For first-order backscattering in a zigzag graphene ribbon, two simple formulas can replace the full lattice sum, each at its own end of the disorder scale. We treat a ribbon of 14 zigzag lines in a nearest-neighbour tight-binding model, at an energy with one open channel. The disorder potential has correlation $V_0^2\exp(-r^2/4\xi^2)$ between sites a distance $r$ apart, where $\xi$ is its range and $a$ the lattice period. The independent-atom formula ignores all correlation between sites. Its curve in Fig. 1b leaves the grey band at $\xi\approx0.27a$, or 0.07 nm. This is further than the correlations alone suggest: at $\xi=0.2a$, nearest neighbours, $a/\sqrt3$ apart, already have a correlation of $e^{-1/0.48}\approx0.12$, yet the curve still lies on the line at 1. The reason is interference. An atom's two neighbours in its own zigzag line contribute with the opposite sign to its neighbour in the next line, and the contributions nearly cancel. Once more distant pairs matter, the formula fails quickly, and the side of the line on which the curve departs shows the sign of its error.

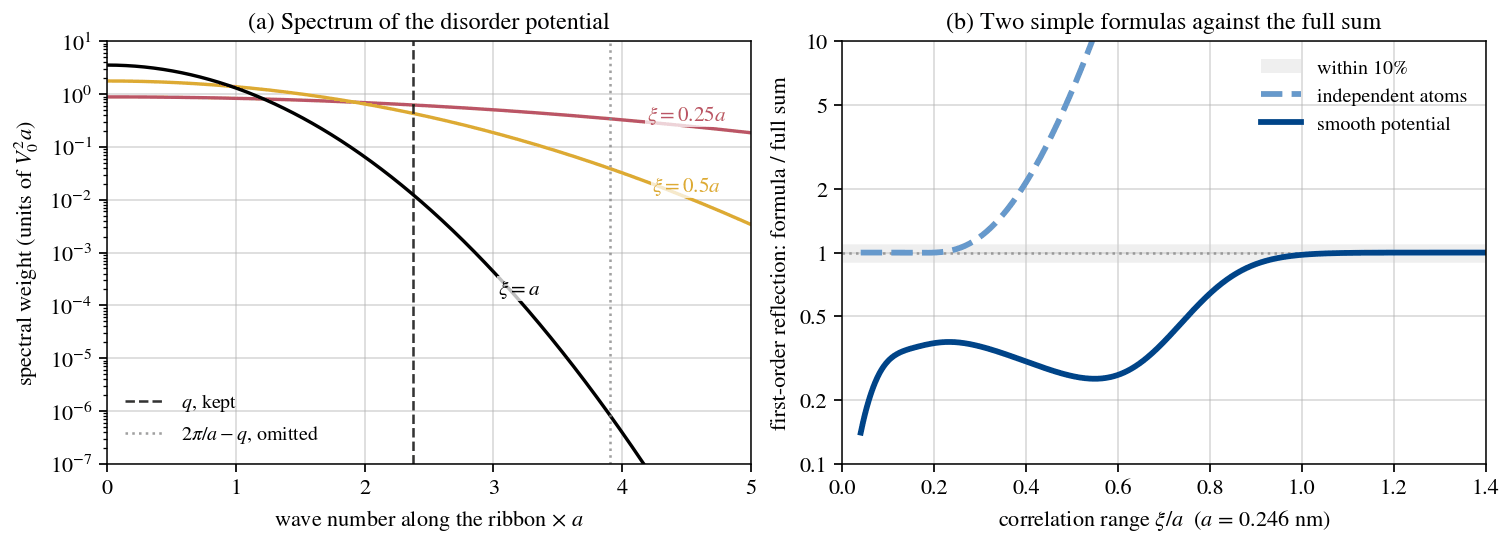

**Figure 1. Range of validity of two formulas for first-order reflection.** (a) Spectral weight of the disorder potential along the ribbon, $2\sqrt{\pi}\,\xi\,e^{-\kappa^2\xi^2}$ in units of $V_0^2$, against wave number $\kappa$, for three correlation ranges $\xi$. Vertical lines mark two wave numbers that both turn the right-moving wave into the left-moving one: $q$ (dashed), kept in the smooth-potential formula, and $2\pi/a-q$ (dotted), omitted from it. (b) Mean reflection from each formula divided by the full first-order lattice sum; the grey band marks agreement within 10%. Ribbon of 14 zigzag lines, hopping 2.7 eV, energy 0.540 eV above the Dirac point, $a=0.246$ nm.

The smooth-potential formula enters the band for good at $\xi\approx0.9a$, or 0.22 nm. It keeps the sum across the ribbon but only one wave number along it, $q$. Fig. 1a shows what this costs. At $\xi=0.5a$ the yellow curve drops by a factor of about ten from the dashed to the dotted line, so on spectral weight alone the formula should miss only about a tenth of the reflection. The solid curve in Fig. 1b shows a much larger loss. If $R$ is its height at $\xi=0.5a$, the omitted part is $1/R-1$ times the kept part; multiplying this by ten shows that the omitted process is favoured by a factor of about thirty that does not appear in Fig. 1a. This factor comes from the direction across the ribbon. For scattering at $q$, contributions from successive zigzag lines alternate in sign, and a potential that varies little from line to line makes them largely cancel. For scattering at $2\pi/a-q$ they all add. Smoother disorder improves the cancellation, but the edges leave a remainder that prevents it from becoming complete. The spectral weight has no such floor: at $\xi=a$ the black curve falls by more than four decades between the two vertical lines, enough to outweigh a transverse advantage that has by then grown to a few hundred. For this ribbon and energy, then, a 10% criterion allows the independent-atom formula below $0.27a$ and the smooth-potential formula above $0.9a$; over the factor of three between them, the full sum is needed. These limits concern agreement with first-order theory. For a potential of rms 0.108 eV, higher orders already outweigh the small first-order term at $\xi=a$, so there the smooth formula reproduces the first-order sum but not the actual reflection.